# Margin comments on Pendry's $R$ factor: two parameters and their errors from nine values

**The statement.** Let $I_e(E)$ and $I_t(E)$ be the experimental and theoretical intensities of a beam in low-energy electron diffraction, both smooth in the energy $E$. A prime means $d/dE$. The magnitude $V=|V_{0i}|$ of the imaginary part of the inner potential is taken as a constant energy. For each curve define

$$L=\frac{I'}{I},\qquad Y=\frac{L}{1+V^2L^2}.$$

With sums running over the beams, Pendry's factor $R\equiv R_P$ is

$$R=\frac1D\sum\int (Y_e-Y_t)^2\,dE,\qquad D=\sum\int (Y_e^2+Y_t^2)\,dE>0 .$$

If $\Delta E$ is the sum of the energy ranges of all beams, the statistical error assigned to the minimum of $R$ is

$$\operatorname{var}(R)=R_{\min}\sqrt{\frac{8V}{\Delta E}} .$$

**The data.** The following values for a Cu(001) analysis were made for the exercise, so the results are not measured properties of copper. The total range is $\Delta E=$ 1500 eV. An isolated peak has a full width at half maximum $\Gamma=$ 10 eV, with a standard error $\delta\Gamma=$ 1 eV.

Two parameters are varied: the change $x$ of the first interlayer spacing from its bulk value, and a rigid upward shift $U$ of the theoretical curves, which adjusts the real part of the inner potential. Write $x=x_c+h_xp_1$ and $U=h_Up_2$, with $x_c=$ −2 pm, $h_x=$ 2 pm and $h_U=$ 2 eV. The values of $R$, taken as computed with the $V$ that belongs to $\Gamma$ and rounded to steps of 0.001, are:

| | $p_1=-1$ | $p_1=0$ | $p_1=1$ |
|---|---|---|---|
| $p_2=-1$ | 0.132 | 0.149 | 0.238 |
| $p_2=0$ | 0.121 | 0.102 | 0.155 |
| $p_2=1$ | 0.175 | 0.120 | 0.137 |

The unknowns are $V$, $R_{\min}$, $x$, $U$ and their errors.

**Beside $Y$: what the denominator does.** A constant factor in $I$ cancels in $L$. At a zero of the intensity, $I\propto\varepsilon^2$ with $\varepsilon=E-E_0$, the function $L=2/\varepsilon$ diverges, whereas $Y=(\varepsilon/2)/[(\varepsilon/2)^2+V^2]$ passes through zero. In general $(1-V|L|)^2\ge0$, so $V|Y|\le 1/2$.

Model an isolated peak by the amplitude $1/(\varepsilon+iV)$. Then

$$I\propto\frac1{\varepsilon^2+V^2},\qquad L=-\frac{2\varepsilon}{\varepsilon^2+V^2}.$$

At the half-maximum points $\varepsilon=\mp V$ one has $VL=\pm1$, so $VY$ reaches its bounds $\pm1/2$ whatever the height of the peak. These points are $\Gamma$ apart, which gives the first unknown: $V=\Gamma/2=$ 5.0 eV, with a standard error of 0.5 eV.

**Beside the values 0, 1 and 2.** Expanding the square gives

$$R=1-\frac{2S}{D},\qquad S=\sum\int Y_eY_t\,dE .$$

Since $(Y_e\pm Y_t)^2\ge0$, we have $2|S|\le D$ and hence $0\le R\le2$. Identical or proportional intensities give $Y_t=Y_e$ and $R=0$. "Uncorrelated" means $S=0$, which gives $R=1$. "Anticorrelated" means $Y_t=-Y_e$, which gives $R=2$. This case is realised by $I_t\propto1/I_e$, because $Y$ is odd in $L$.

**Beside the 8: three premises.**

1. One resolvable peak occupies a cell of width $2\Gamma$. The range holds $N=\Delta E/(2\Gamma)$ cells, and each integral is replaced by $2\Gamma$ times a sum over one value per cell.
2. At the true parameters, the differences $r_n=Y_e-Y_t$ in the cells are independent Gaussian variables with zero mean and a common variance $\sigma^2$.
3. The denominator $D$ is treated as a constant, independent of the noise and of the parameters.

Then $R=\lambda\sum_n r_n^2$ with $\lambda=2\Gamma/D$. A Gaussian has $\langle r_n^4\rangle=3\sigma^4$, so each $r_n^2$ has mean $\sigma^2$ and variance $2\sigma^4$. Therefore $R$ has mean $N\lambda\sigma^2$ and standard deviation $\sqrt{2N}\,\lambda\sigma^2$, and their ratio is $\sqrt{2/N}$. Taking $R_{\min}$ as the estimate of the mean and using $V=\Gamma/2$ gives

$$\sigma_R=R_{\min}\sqrt{\frac2N}=R_{\min}\sqrt{\frac{8V}{\Delta E}} .$$

The quantity written $\operatorname{var}(R)$ is thus a standard deviation. Its 8 is the product of a factor two from Gaussian statistics and a factor four from the chosen cell width in units of $V$. For these data $N=$ 75 and $\sqrt{2/N}=$ 0.163.

**Beside $R_{\min}$: inverting the table.** As a fourth premise, let $Y_t$ be linear in $\mathbf p=(p_1,p_2)^T$ over the tabulated region. With constant $D$, the factor $R$ is then quadratic:

$$R=c+\mathbf g^T\mathbf p+\mathbf p^TK\mathbf p ,$$

where $K$ is symmetric. The functions $1$, $p_1$, $p_2$, $p_1p_2$, $3p_1^2-2$ and $3p_2^2-2$ are mutually orthogonal on the nine grid points. Least squares therefore reduces to projections, with sums over the grid and $a=1,2$:

$$g_a=\frac16\sum p_aR,\qquad K_{aa}=\frac16\sum(3p_a^2-2)R,$$

$$K_{12}=\frac18\sum p_1p_2R,\qquad c=\frac19\sum R-\frac23(K_{11}+K_{22}).$$

The table yields $c=$ 0.1020, $g_1=$ 0.0170, $g_2=$ -0.0145, $K_{11}=$ 0.0360, $K_{22}=$ 0.0325 and $K_{12}=$ -0.0180. This $K$ is positive definite, so the condition $K\hat{\mathbf p}=-\mathbf g/2$ locates a minimum:

$$\hat{\mathbf p}=-K^{-1}\mathbf g/2,\qquad R_{\min}=c+\tfrac12\mathbf g^T\hat{\mathbf p}.$$

The results are $x=$ -2.34 pm, $U=$ 0.26 eV and $R_{\min}=$ 0.100. The statistical error is $\sigma_R=$ 0.0163.

**Beside the error bar: the other parameter moves too.** Pendry's criterion accepts every $\mathbf p$ with $R\le R_{\min}+\sigma_R$. With $\mathbf d=\mathbf p-\hat{\mathbf p}$ this is the ellipse $\mathbf d^TK\mathbf d\le\sigma_R$. At given $d_1$, the factor $R$ is least for $d_2=-K_{12}d_1/K_{22}$, where

$$R-R_{\min}=\left(K_{11}-\frac{K_{12}^2}{K_{22}}\right)d_1^2=\frac{d_1^2}{(K^{-1})_{11}} .$$

The same holds with the indices exchanged, so the ellipse has the half-extents

$$b_a=\sqrt{\sigma_R\,(K^{-1})_{aa}} .$$

Multiplying by $h_x$ and $h_U$ gives

- $x=$ -2.3 ± 1.6 pm,
- $U=$ 0.3 ± 1.7 eV.

The ellipse lies inside the tabulated region. Freezing $U$ at its best value would give the smaller bar $h_x\sqrt{\sigma_R/K_{11}}=$ 1.3 pm.

At $x=0$ the lowest attainable $R$ is 0.135, above the threshold 0.116. The criterion therefore rejects the unrelaxed spacing in favour of a contraction. At fixed $R_{\min}$, $K$ and $V$, the bars scale as $\Delta E^{-1/4}$, so halving them takes 16 times the range.

The valley of the fitted $R$, plotted against $x$ over the tabulated range, is wider when $U$ is readjusted at each $x$ than when it is frozen at 0.26 eV. The two parabolas share their minimum but cross the threshold $R_{\min}+\sigma_R$ at 1.6 pm and 1.3 pm, respectively, on either side of it. Even the wider one lies above the threshold at $x=0$.

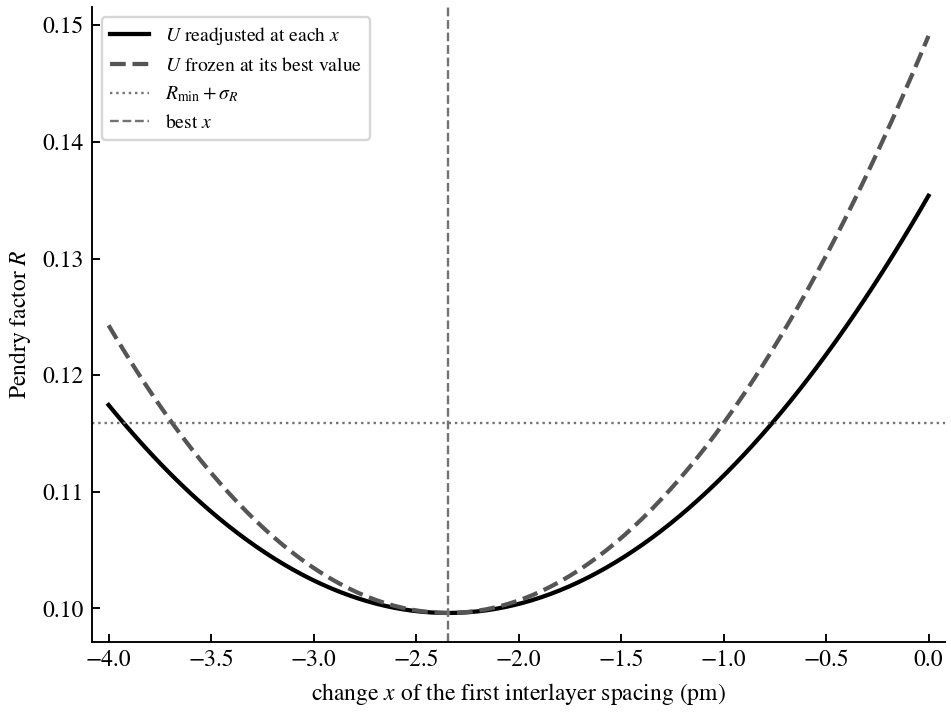

**Beside "±": the bar and the standard deviation differ.** Let $J$ be the $N\times2$ matrix of the derivatives $\partial Y_t/\partial p_a$ in the cells, and $\mathbf p^*$ the true parameters. The four premises give

$$R=\lambda\,|\mathbf r-J(\mathbf p-\mathbf p^*)|^2,\qquad K=\lambda J^TJ .$$

Minimising yields $\hat{\mathbf p}-\mathbf p^*=(J^TJ)^{-1}J^T\mathbf r$, whose covariance is $\sigma^2(J^TJ)^{-1}=\lambda\sigma^2K^{-1}$. The residual left by the fit is the projection of $\mathbf r$ onto the $N-2$ dimensions orthogonal to the columns of $J$. Counting the two fitted parameters thus gives $\langle R_{\min}\rangle=(N-2)\lambda\sigma^2$, and the estimated standard deviation of $\hat p_a$ is

$$\sigma_a=\sqrt{\frac{R_{\min}(K^{-1})_{aa}}{N-2}},\qquad \frac{b_a}{\sigma_a}=\sqrt{N-2}\left(\frac2N\right)^{1/4}.$$

This amounts to 0.46 pm for $x$ and 0.48 eV for $U$. Within these premises, Pendry's bar spans 3.45 standard deviations. The part of $\mathbf r$ orthogonal to the columns of $J$ adds the same amount to $R$ at every $\mathbf p$, so it contributes to $\sigma_R$ without moving the minimum.

**Beside the data: how rounding and the width carry through.** Treat the rounding errors of the table as independent and uniform over one step. Their standard deviation is the step divided by $\sqrt{12}$, namely $s=$ 0.00029. By the orthogonality used above, the errors of $g_a$, $K_{aa}$ and $K_{12}$ are uncorrelated, with variances $s^2/6$, $s^2/2$ and $s^2/16$.

Varying $K\hat{\mathbf p}=-\mathbf g/2$ to first order gives $\delta\hat{\mathbf p}=-K^{-1}(\delta\mathbf g/2+\delta K\,\hat{\mathbf p})$. Its covariance is $(s/2)^2K^{-1}MK^{-1}$, with

$$M=\begin{pmatrix}\frac16+2\hat p_1^2+\frac14\hat p_2^2&\frac14\hat p_1\hat p_2\\ \frac14\hat p_1\hat p_2&\frac16+2\hat p_2^2+\frac14\hat p_1^2\end{pmatrix}.$$

Rounding thus contributes 0.006 pm to $x$ and 0.006 eV to $U$, each less than a fiftieth of the corresponding standard deviation.

With the table held fixed, an error in $\Gamma$ changes $N$ and leaves $\hat{\mathbf p}$ unchanged. Since $\sigma_R\propto\Gamma^{1/2}$ and $b_a\propto\Gamma^{1/4}$, the first-order relative errors are $\delta\Gamma/(2\Gamma)=$ 5.0 % for $\sigma_R$ and $\delta\Gamma/(4\Gamma)=$ 2.5 % for the bars on $x$ and $U$.